# Fitting surface scattering in metal films

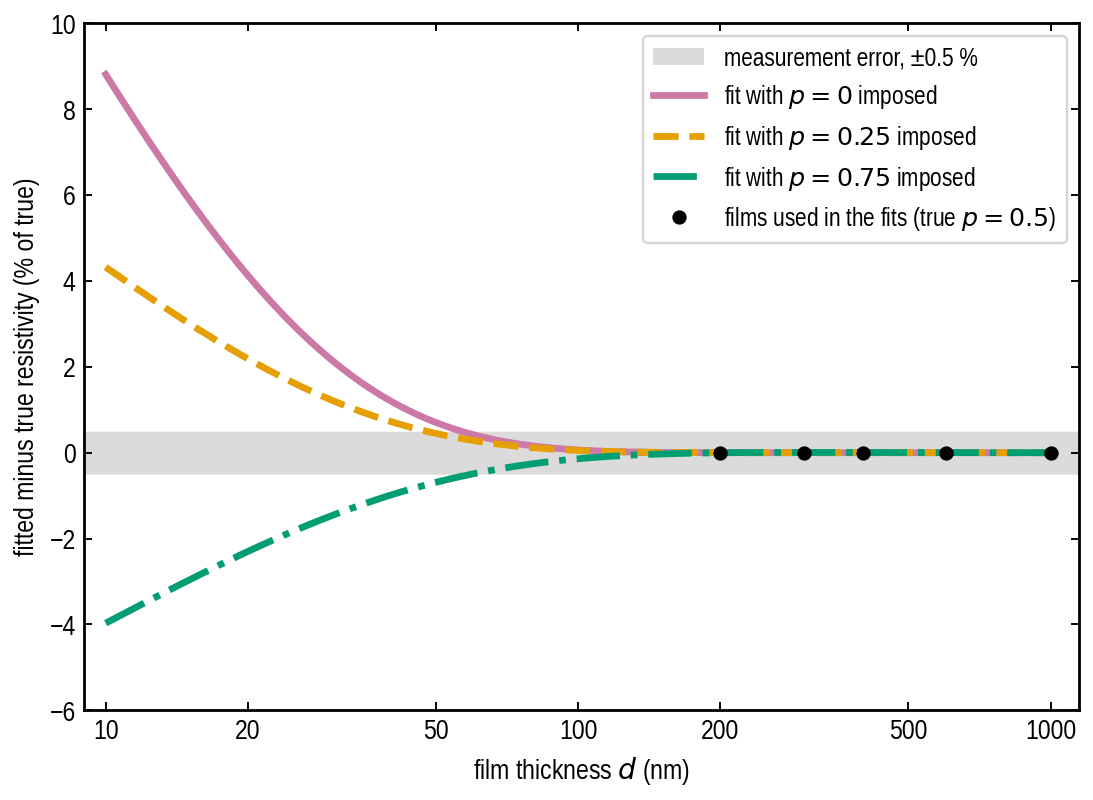

Narrow wiring makes surface scattering a practical concern: how much will resistivity rise in a 10 nm film? One approach is to fit thicker films and extrapolate.

Here the Fuchs–Sondheimer model, which includes surface but not grain-boundary scattering, supplies noiseless data for a copper-like metal at the black dots. The fit adjusts the bulk resistivity and the mean free path $l$. The specularity $p$, the fraction of electrons reflected mirror-like at a face, is a setting held fixed.

Changing that setting barely disturbs the fit at the dots, because $l$ compensates. For $p=0$, 0.25 and 0.75 it returns $l\approx20$, 27 and 80 nm, so $l(1-p)$ stays near 20 nm. A face removes a fraction $1-p$ of the electrons' drift in a layer whose depth scales with $l$; thick films sense only the product.

Follow each curve left until it leaves the grey band. There, the choice of $p$ starts to cost more than the measurement error. These exits lie within a factor of two of the true $l$, 40 nm, where more electrons cross between faces without a collision. At 10 nm, the pink and teal predictions differ by about 13% of the true resistivity. Noise in real data would add error even with $p$ known, so measure films near 10 nm rather than extrapolate that far.